# The $1/r^2$ potential: comments on flow, limit cycle and cutoff

**On the conventions.** The reduced radial wave $u$ obeys

$$u''=\left(\kappa^2-\frac{g}{r^2}\right)u\qquad(r>R),$$

with $g>0$ for attraction and $\kappa>0$ for a bound state. Inside the cutoff, $r<R$, the term $g/r^2$ is replaced by a constant $\lambda/R^2$, the counterterm, and $u(0)=0$. The matching quantity is $f=Ru'(R)/u(R)$.

For three atoms of mass $m$, $r$ is the hyperradius, $r^2=(r_{12}^2+r_{23}^2+r_{31}^2)/3$. The wave function is $r^{-5/2}u(r)$ times a function of the hyperangles, and the energy is $E=-\hbar^2\kappa^2/(2m)$.

**On "$f$ obeys a flow equation".** Differentiate $f=Ru'/u$ along a fixed outer solution and insert $u''$:

$$R\frac{df}{dR}=f+R^2\frac{u''}{u}-f^2=-(f^2-f+g)+\kappa^2R^2 .$$

The flow closes on $f$ and $g$ alone when the last term is dropped, that is, at $\kappa=0$. The condition $\kappa R\ll1$ enters the subject here.

**On "the fixed points merge".** At $\kappa=0$ the right side vanishes at $f=\tfrac12\pm\nu$ with $\nu=\sqrt{1/4-g}$. These are the power laws $u=r^{1/2\pm\nu}$. For $g<1/4$ the solution $u=\sqrt r\cosh[\nu\ln(r/r_1)]$ gives

$$f=\tfrac12+\nu\tanh[\nu\ln(R/r_1)],$$

which runs from $\tfrac12-\nu$ at small $R$ to $\tfrac12+\nu$ at large $R$. At $g=1/4$ the two points coincide, and $u=\sqrt r\,\ln(r/r_1)$ gives $f=\tfrac12+1/\ln(R/r_1)$.

**On "above $1/4$ there is a limit cycle".** Put $s=\sqrt{g-1/4}$. Then

$$R\frac{df}{dR}=-\left[(f-\tfrac12)^2+s^2\right]<0 ,$$

so no real fixed point is left and $f$ keeps falling. A full run from $+\infty$ to $-\infty$ takes

$$\Delta\ln R=\int_{-\infty}^{\infty}\frac{df}{(f-\frac12)^2+s^2}=\frac{\pi}{s}.$$

At $-\infty$ the wave $u$ has a node at $R$, and $f$ re-enters at $+\infty$. The solution $u=\sqrt r\cos[s\ln(r/r_0)]$ gives

$$f=\tfrac12-s\tan[s\ln(R/r_0)] .$$

The length $r_0$ does not change along the flow. It is fixed up to factors $e^{\pi/s}$.

**On "the counterterm is periodic".** At $\kappa=0$ the inner wave is $\sin(\sqrt\lambda\,r/R)$, so matching requires

$$\sqrt\lambda\cot\sqrt\lambda=f .$$

This has many roots $\lambda$ for one $f$, so periodicity of $f$ gives periodicity of $\lambda$ after a branch is chosen. On $\pi<\sqrt\lambda<2\pi$ the left side falls from $+\infty$ to $-\infty$ and takes each real value once. There $\lambda$ rises with $R$ and is reset at the end of each period $\pi/s$ in $\ln R$. If $\lambda$ is followed continuously instead, it climbs from branch to branch.

**On "the phase follows from a bound state".** The decaying outer solution is $u=\sqrt r\,K_{is}(\kappa r)$, with

$$K_{is}(x)=\int_0^\infty e^{-x\cosh t}\cos(st)\,dt .$$

For $x\to0$ it tends to $\mathrm{Re}[\Gamma(is)(x/2)^{-is}]$. With $\Gamma(is)=\Gamma(1+is)/(is)$ and $\delta=\arg\Gamma(1+is)$ this is

$$K_{is}(x)\to\frac{|\Gamma(1+is)|}{s}\,\sin\!\left[\delta-s\ln\frac x2\right].$$

Comparison with $\cos[s\ln(r/r_0)]$ gives

$$\kappa r_0=2\,e^{(\delta-\pi/2)/s},$$

up to factors $e^{\pi/s}$. One $r_0$ thus belongs to a tower $\kappa_*e^{-n\pi/s}$, which the levels approach as $\kappa R\to0$. The wave number $\kappa_*$ is the three-body parameter.

## The case: resonant $^7$Li

**On the data.** Three $^7$Li atoms, of mass 7.016 amu each, are treated as identical bosons with infinite scattering length, zero-range pair forces and zero total angular momentum. Efimov's equation for this case,

$$s\cosh\frac{\pi s}{2}=\frac{8}{\sqrt3}\sinh\frac{\pi s}{6},$$

has the positive root $s$ = 1.00624. Hence $g$ = 1.263, and the scale factor $e^{\pi/s}$ is 22.7.

The model has an assumed cutoff $R$ = 3 nm, and its lowest trimer has the made-up binding energy $B_0=k_B\times$ 0.0065 K. Then $\kappa_0=\sqrt{2mB_0}/\hbar$ = 0.434 nm$^{-1}$ and $\kappa_0R$ = 1.30. Wanted are $\kappa_*$ and the binding energy of the tower member $n=2$.

**Wrong attempt: "one $f$ serves every level".** *This comment reaches a wrong answer.*

The lowest trimer fixes the phase, so $r_0=2e^{(\delta-\pi/2)/s}/\kappa_0$. At the cutoff,

$$f_a=\tfrac12-s\tan[s\ln(R/r_0)],$$

which is −7.09. The lowest state has no node, so $0<\sqrt{\lambda_a}<\pi$, and $\sqrt{\lambda_a}\cot\sqrt{\lambda_a}=f_a$ gives $\lambda_a$ = 7.67. Since $f_a$ is unchanged under $\kappa\to\kappa e^{-n\pi/s}$, the tower starts at the lowest trimer itself: $\kappa_*=\kappa_0$ = 0.434 nm$^{-1}$. The member $n=2$ is then bound by $k_B\times$ 2.45 × 10⁻⁸ K.

**The symptom.** The same invariance admits $n=-1$. It would put a trimer at $\kappa R=\kappa_0R\,e^{\pi/s}$ = 29.5, below the state that was given as the lowest.

The potential forbids such a level. In units of $\hbar^2/(2mR^2)$ its floor is $-\lambda_a$, because $\lambda_a>g$. The kinetic energy has no negative expectation value, so each bound state needs $\kappa^2R^2<\lambda_a$. The supposed level has $\kappa^2R^2$ = 872.

**The faulty line.** It is the first use of $r_0$: "the lowest trimer fixes the phase, so $r_0=2e^{(\delta-\pi/2)/s}/\kappa_0$." That relation came from $x\to0$, whereas here $x=\kappa_0R$ = 1.30. In the flow equation the dropped term $\kappa_0^2R^2$ = 1.69 is larger than the retained $g$. The matching inside the well then drops the energy a second time.

The mismatch shows when $\lambda_a$ is kept and the energy is restored. At $\kappa_0$ the inner wave has the logarithmic derivative −2.92, and the outer wave has −0.986. The well built by the attempt therefore does not bind a trimer at $\kappa_0$.

## The mended derivation

**On the outer side.** Keep the energy. From $u=\sqrt r\,K_{is}(\kappa r)$,

$$f(\kappa)=\tfrac12+\frac{xK_{is}'(x)}{K_{is}(x)},\qquad x=\kappa R,$$

$$K_{is}'(x)=-\int_0^\infty\cosh t\;e^{-x\cosh t}\cos(st)\,dt .$$

At $\kappa_0$ this is $f(\kappa_0)$ = −0.986.

**On the inner side.** For $r<R$ the equation is $u''=-(\lambda/R^2-\kappa^2)u$. The matching condition becomes

$$q\cot q=f(\kappa),\qquad q=\sqrt{\lambda-\kappa^2R^2}.$$

The function $q\cot q$ falls from 1 to $-\infty$ on $0<q<\pi$, so $f(\kappa_0)<1$ selects one root there: $q_0$ = 2.02. Hence

$$\lambda=q_0^2+\kappa_0^2R^2,$$

which is 5.79.

**On "lowest".** The state found has no node. Inside, $q_0<\pi$ keeps $\sin(q_0r/R)$ positive. Outside, $\kappa_0^2R^2>g$ makes $u''/u$ positive for each $r>R$, and a decaying solution of that kind cannot cross zero. By the node theorem it is the ground state, as the data require.

The inner curve of the mended well crosses the outer curve at the marked $\kappa_0R$ = 1.30. Plotted against $\kappa R$ are the outer $f(\kappa)$ for $s$ = 1.01 and the inner $q\cot q$ for two fixed wells, the mended one with $\lambda$ = 5.79 and that of the wrong attempt with $\lambda_a$ = 7.67. The attempt's well meets the outer curve only at a larger $\kappa R$, so it binds its lowest trimer too deeply.

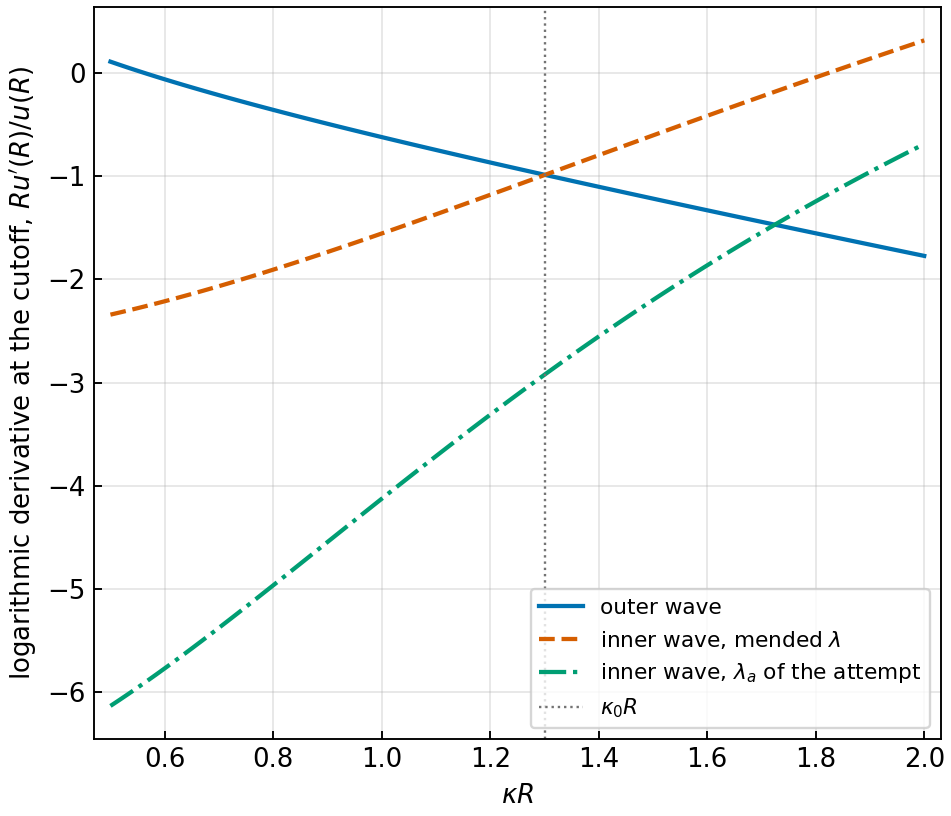

**On the return to zero energy.** The well is now fixed, and its strength $\lambda$ does not depend on the level. For shallow trimers $\kappa R\ll1$ holds, and the energy-independent relation may be used with this $\lambda$:

$$f_0=\sqrt\lambda\cot\sqrt\lambda ,$$

which is −2.66. Solve $f_0=\tfrac12-s\tan[s\ln(R/r_0)]$ for $r_0$ and insert it in $\kappa_*r_0=2e^{(\delta-\pi/2)/s}$:

$$\kappa_*=\frac2R\exp\left\{\frac1s\left[\delta-\frac\pi2+\arctan\frac{\frac12-f_0}{s}\right]\right\}.$$

The principal value of the arctangent picks one member of the tower; the others differ by factors $e^{\pi/s}$. The result is $\kappa_*$ = 0.364 nm$^{-1}$.

**On the condition, now met.** The member $n=2$ has $\kappa R=\kappa_*R\,e^{-2\pi/s}$ = 0.00212. Its square, which measures the terms dropped both outside and inside, is 4.5 × 10⁻⁶. With the energy kept on both sides, the two logarithmic derivatives at this $\kappa$ agree to better than one part in ten thousand.

## The size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Counterterm $\lambda$ | 7.67 | 5.79 |
| $\kappa_*$ in nm$^{-1}$ | 0.434 | 0.364 |
| $B_2/k_B$ in K | 2.45 × 10⁻⁸ | 1.73 × 10⁻⁸ |

The attempt puts the three-body parameter too high by 19 %. Binding energies go as $\kappa^2$, so each shallow member of the tower is overbound by the same 42 %. Going to higher $n$ does not remove the error, because the false phase is carried along the whole tower.

These figures belong to the model with its assumed cutoff and made-up lowest trimer.

**On what survives a change of cutoff.** Once $r_0$ is known, the cutoff may be moved from $R$ to $R'$ by taking $f$ at $R'$ from the zero-energy flow and solving again for $\lambda$. This leaves $r_0$, and with it $\kappa_*$, unchanged. The levels with $\kappa R\ll1$ and $\kappa R'\ll1$ therefore keep their places in the tower. For a level that violates either condition, the terms in $\kappa^2R^2$ or $\kappa^2R'^2$ must be retained, and the zero-energy flow gives no such guarantee.